\section*{Separating scission and crosslinking yields from two average molar masses}

In a resist without acid catalysis, a main-chain scission raises the number of molecules by one and a crosslink between two molecules lowers it by one. The number-average molecular weight therefore gives the difference of the two yields. The weight average contains the same yields in a different combination. For chains that start with a most probable distribution, both reciprocal averages are linear in dose, and their two slopes give the two yields separately.

\subsection*{Conventions and premises}

Molecular weight is expressed as molar mass $M$. The dose $D$ is the absorbed energy per mass of polymer. The yield $G_s$ is the number of main-chain scissions per 100 eV absorbed, and $G_x$ is the number of crosslinks per 100 eV absorbed. One crosslink is one bond between two chain points, so it uses two points. With the Avogadro constant $N_A$ and
\begin{equation}
\kappa=\frac{1}{(100\ \mathrm{eV})\,N_A},\qquad s=\kappa G_sD,\qquad x=\kappa G_xD ,
\label{eq:events}
\end{equation}
$s$ and $x$ are the moles of scissions and of crosslinks per mass of polymer.

The derivation uses these premises.
\begin{enumerate}
\item The initial chains are linear and so long that mass along a chain is treated as continuous. Their distribution is most probable: the moles of chains per mass of polymer and per interval of $M$ are
\begin{equation}
n_0(M)=\frac{1}{M_{n0}^{2}}\,e^{-M/M_{n0}} .
\label{eq:mp}
\end{equation}
\item The film absorbs energy uniformly, $G_s$ and $G_x$ do not depend on dose, and no mass leaves the film.
\item Scissions fall at random along the chains. A stretch of molar mass $\mu$ carries a Poisson-distributed number of cuts with mean $s\mu$. Cut ends do not rejoin.
\item Crosslink points fall at random, independently of the cuts, and are paired at random. A stretch $\mu$ carries a Poisson-distributed number of them with mean $2x\mu$.
\item The crosslinks form no closed loops, and the film is below gelation.
\end{enumerate}

Equation \eqref{eq:mp} is normalised to unit mass, $\int_0^\infty M n_0\,dM=1$. It contains $\int_0^\infty n_0\,dM=1/M_{n0}$ moles of chains per mass, so $M_{n0}$ is the initial number average. The initial weight average is
\begin{equation}
M_{w0}=\frac{\int_0^\infty M^2n_0\,dM}{\int_0^\infty Mn_0\,dM}=2M_{n0}.
\label{eq:mw0}
\end{equation}

By premises 3 and 4, the positions of cuts and crosslinks are independent. The molecules present at dose $D$ are fixed by these positions, whatever the order in which the events occurred. All cuts can therefore be made first and all crosslinks added afterwards. The linear pieces left by the cuts are called primary chains.

\subsection*{Step 1: the number average}

The cuts turn $1/M_{n0}$ moles of chains per mass into $1/M_{n0}+s$ moles of primary chains. A loop-free molecule of $k$ primary chains contains $k-1$ crosslinks. Summed over all molecules, the number of molecules equals the number of primary chains minus the number of crosslinks. Since $1/M_n$ is the number of moles of molecules per mass,
\begin{equation}
\frac{1}{M_n}=\frac{1}{M_{n0}}+s-x
=\frac{1}{M_{n0}}+(G_s-G_x)\,\kappa D .
\label{eq:mn}
\end{equation}
This step did not use the shape of the initial distribution.

\subsection*{Step 2: the weight average after the cuts}

Pick a point of the polymer at random, with equal probability for equal mass. A chain is then picked in proportion to its mass, so the mean molar mass of the chain found is the weight average.

Let the point lie at distances $y$ and $z$, measured in molar mass, from the two ends of its initial chain. A chain of mass $M$ is picked with probability density $Mn_0(M)$, and the point is uniform along it, with density $1/M$. The joint density of $y$ and $z$ is thus
\begin{equation}
n_0(y+z)=\frac{e^{-y/M_{n0}}}{M_{n0}}\;\frac{e^{-z/M_{n0}}}{M_{n0}} .
\label{eq:joint}
\end{equation}
The two distances are independent, and each exceeds $y$ with probability $e^{-y/M_{n0}}$.

After the cuts, the primary chain extends beyond $y$ on one side if the initial chain does so and no cut lies in that stretch. The second condition has probability $e^{-sy}$. The product of the two probabilities is
\begin{equation}
e^{-y/M_{n0}}\,e^{-sy}=e^{-y/M_p},\qquad
\frac{1}{M_p}=\frac{1}{M_{n0}}+s .
\label{eq:mp2}
\end{equation}
The mean distance to the end of the primary chain is $\int_0^\infty e^{-y/M_p}dy=M_p$ on each side. The weight average of the primary chains is the sum of both sides,
\begin{equation}
A=2M_p,\qquad \frac{1}{A}=\frac{1}{2M_{n0}}+\frac{s}{2}=\frac{1}{M_{w0}}+\frac{s}{2}.
\label{eq:A}
\end{equation}
The factor $1/2$ before $s$ comes from the two sides of the picked point.

\subsection*{Step 3: adding the crosslinks}

Start again from a random point. Its primary chain has mean mass $A$ and carries on average $2xA$ crosslink points. Each leads to a partner point. By random pairing, the partner is itself a random point by mass, so its primary chain again has mean mass $A$. The Poisson premise makes the number of further crosslink points on that chain independent of the link through which it was reached, with mean $2x$ per unit of its molar mass.

Each generation of linked chains therefore has $2xA$ times the mean mass of the one before. Without loops, no chain is counted twice, and the mean mass of the whole molecule is
\begin{equation}
M_w=A\sum_{j=0}^{\infty}(2xA)^j=\frac{A}{1-2xA},\qquad 2xA<1 .
\label{eq:series}
\end{equation}
The sum diverges at $2xA=1$, which is the gel point. Taking the reciprocal gives
\begin{equation}
\frac{1}{M_w}=\frac{1}{A}-2x .
\label{eq:link}
\end{equation}

A second argument confirms the factor 2. Per unit mass of polymer, $M_w$ is the sum of $M^2$ over the moles of molecules. Joining molecules of masses $M_1$ and $M_2$ changes this sum by
\begin{equation}
(M_1+M_2)^2-M_1^2-M_2^2=2M_1M_2 .
\end{equation}
Both partners are picked independently by mass, so the mean change per link is $2M_w^2$. Hence $dM_w/dx=2M_w^2$ at fixed $s$, or $d(1/M_w)/dx=-2$. With $M_w=A$ at $x=0$, this integrates to Eq.~\eqref{eq:link}.

\subsection*{Result}

Inserting Eqs.~\eqref{eq:A} and \eqref{eq:events} into Eq.~\eqref{eq:link} gives
\begin{equation}
\boxed{\;\frac{1}{M_w}=\frac{1}{M_{w0}}+\left(\frac{G_s}{2}-2G_x\right)\kappa D\;}
\label{eq:main}
\end{equation}
below gelation. The sign of the slope is the sign of $G_s-4G_x$:
\begin{itemize}
\item For $G_s>4G_x$, the weight average falls with dose and no gel point is reached.
\item For $G_s=4G_x$, the weight average stays constant, although scissions and crosslinks continue.
\item For $G_s<4G_x$, the weight average rises and diverges at the gel dose
\begin{equation}
D_{\mathrm{gel}}=\frac{1}{\kappa M_{w0}\left(2G_x-G_s/2\right)} .
\end{equation}
\end{itemize}

The ratio of the two averages follows from Eqs.~\eqref{eq:mn}, \eqref{eq:mp2} and \eqref{eq:main}:
\begin{equation}
\frac{M_w}{M_n}=2\,\frac{1/M_p-x}{1/M_p-4x} .
\label{eq:disp}
\end{equation}
Below gelation the denominator is positive. The ratio equals 2 without crosslinks and exceeds 2 when $x>0$. Under the stated premises, a ratio that grows above 2 thus reveals crosslinking even while both averages fall.

\subsection*{Separating the yields}

Let $a$ be the slope of $1/M_n$ against $D$ and $b$ the slope of $1/M_w$ against $D$. Then
\begin{equation}
\frac{a}{\kappa}=G_s-G_x,\qquad \frac{b}{\kappa}=\frac{G_s}{2}-2G_x .
\label{eq:slopes}
\end{equation}
Subtracting twice the second equation from the first removes $G_s$ and leaves $3G_x$. Adding $G_x$ to $a/\kappa$ then gives $G_s$:
\begin{equation}
G_x=\frac{a-2b}{3\kappa},\qquad G_s=\frac{4a-2b}{3\kappa}.
\label{eq:solve}
\end{equation}
If $a$ and $b$ have independent standard uncertainties $u_a$ and $u_b$, those of the yields are
\begin{equation}
u(G_x)=\frac{\sqrt{u_a^2+4u_b^2}}{3\kappa},\qquad
u(G_s)=\frac{\sqrt{16u_a^2+4u_b^2}}{3\kappa}.
\label{eq:unc}
\end{equation}

\subsection*{Illustration: poly(methyl $\alpha$-chloroacrylate)}

Consider a model film of poly(methyl $\alpha$-chloroacrylate), with repeat unit $-\mathrm{CH_2}-\mathrm{CCl(COOCH_3)}-$, that obeys the five premises. The readings below are made up for this exercise, so the yields obtained belong to the model film. The doses are equally spaced by $\Delta=$ 20 J/g, where 1 J/g equals 1 kGy. The columns marked ``line'' are explained after the slopes.

\begin{center}
\begin{tabular}{ccccc}
\hline
$D$ & $M_n$, reading & $M_n$, line & $M_w$, reading & $M_w$, line\\
(J/g) & (kg/mol) & (kg/mol) & (kg/mol) & (kg/mol)\\
\hline
0 & 100 & --- & 200 & ---\\
20 & 49 & 48.8 & 142 & 141\\
40 & 33 & 32.3 & 109 & 109\\
60 & 24 & 24.1 & 89 & 88.9\\
\hline
\end{tabular}
\end{center}

The unexposed readings satisfy $M_{w0}=2M_{n0}$, as Eq.~\eqref{eq:mw0} requires.

\textbf{Slopes.} Let $q_0,\dots,q_3$ be the reciprocals of one average at the four doses. The doses deviate from their mean by $-3\Delta/2$, $-\Delta/2$, $\Delta/2$ and $3\Delta/2$, and the squares of these deviations add up to $5\Delta^2$. The unweighted least-squares slope is therefore
\begin{equation}
\frac{\sum_k(D_k-\bar D)\,q_k}{\sum_k(D_k-\bar D)^2}
=\frac{3(q_3-q_0)+(q_2-q_1)}{10\,\Delta}.
\label{eq:ls}
\end{equation}
It gives $a=$ 5.24 × 10⁻⁷ mol/J and $b=$ 1.04 × 10⁻⁷ mol/J. The line columns of the table use these slopes and start from the unexposed readings, as in $1/M_n=1/M_{n0}+aD$. The largest relative deviation of a line value from its reading is 2.2\,\%.

\textbf{Yields.} The conversion factor is $\kappa=$ 1.04 × 10⁻⁷ mol/J, so $a/\kappa=$ 5.06 and $b/\kappa=$ 1.01. Equation \eqref{eq:solve} then gives $G_s=$ 6.08 and $G_x=$ 1.02 events per 100 eV.

\textbf{Uncertainty.} Assume that the readings have independent relative standard uncertainties of $r=$ 3\,\%. To first order, a reciprocal $q_k$ then has the uncertainty $rq_k$, and Eq.~\eqref{eq:ls} gives each slope the uncertainty
\begin{equation}
u=\frac{r}{10\,\Delta}\sqrt{9q_0^2+q_1^2+q_2^2+9q_3^2}.
\end{equation}
With Eq.~\eqref{eq:unc}, the standard uncertainties are 0.26 for $G_s$ and 0.07 for $G_x$. The crosslinking yield exceeds ten times its standard uncertainty, so the readings resolve it.

\textbf{Check of the chain model.} The repeat unit $\mathrm{C_4H_5ClO_2}$ has a molar mass of 120.5 g/mol. Multiplied by $s$ at the highest dose, this gives 0.00455 scissions per repeat unit. Cuts are thus fewer than one in a hundred repeat units, in keeping with the continuous-chain premise.

\textbf{What one average alone would give.} Setting $G_x=0$ in Eq.~\eqref{eq:slopes} would turn the slope of $1/M_n$ into an apparent scission yield $a/\kappa=G_s-G_x=$ 5.06. The slope of $1/M_w$ would give $2b/\kappa=G_s-4G_x=$ 2.01. The two apparent yields differ by $3G_x$, and this difference is the crosslinking signal that Eq.~\eqref{eq:solve} extracts. Since $G_s>4G_x$ here, the model film does not gel at any dose for which the premises hold, and its weight average falls throughout.

The readings of $1/M_w$ rise less steeply with dose than the line of slope $a/2$, which they would follow if scissions alone produced the slope $a$ of $1/M_n$. The gap between this line and the one of slope $b$ is $(a/2-b)D=\frac{3}{2}G_x\kappa D$, so it grows in proportion to the crosslinking yield. The figure shows the reciprocal readings of the model film as points, and all lines start from the unexposed values $M_{n0}=$ 100 kg/mol and $M_{w0}=$ 200 kg/mol.

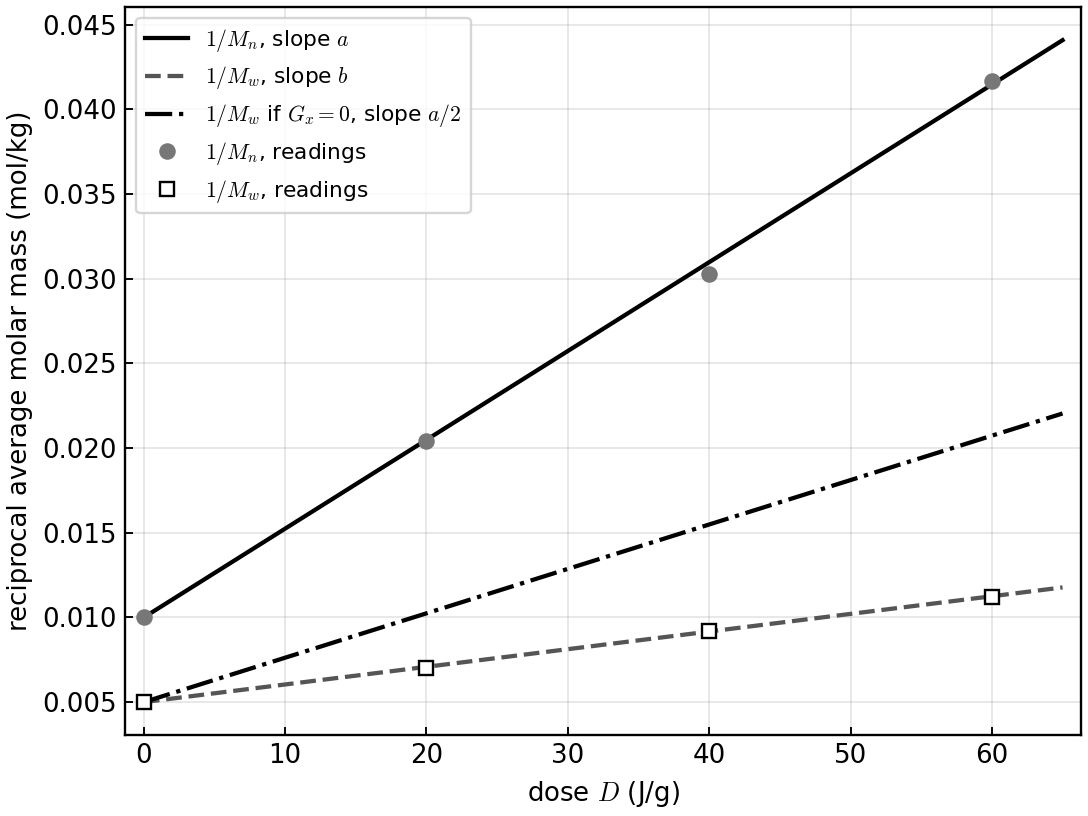

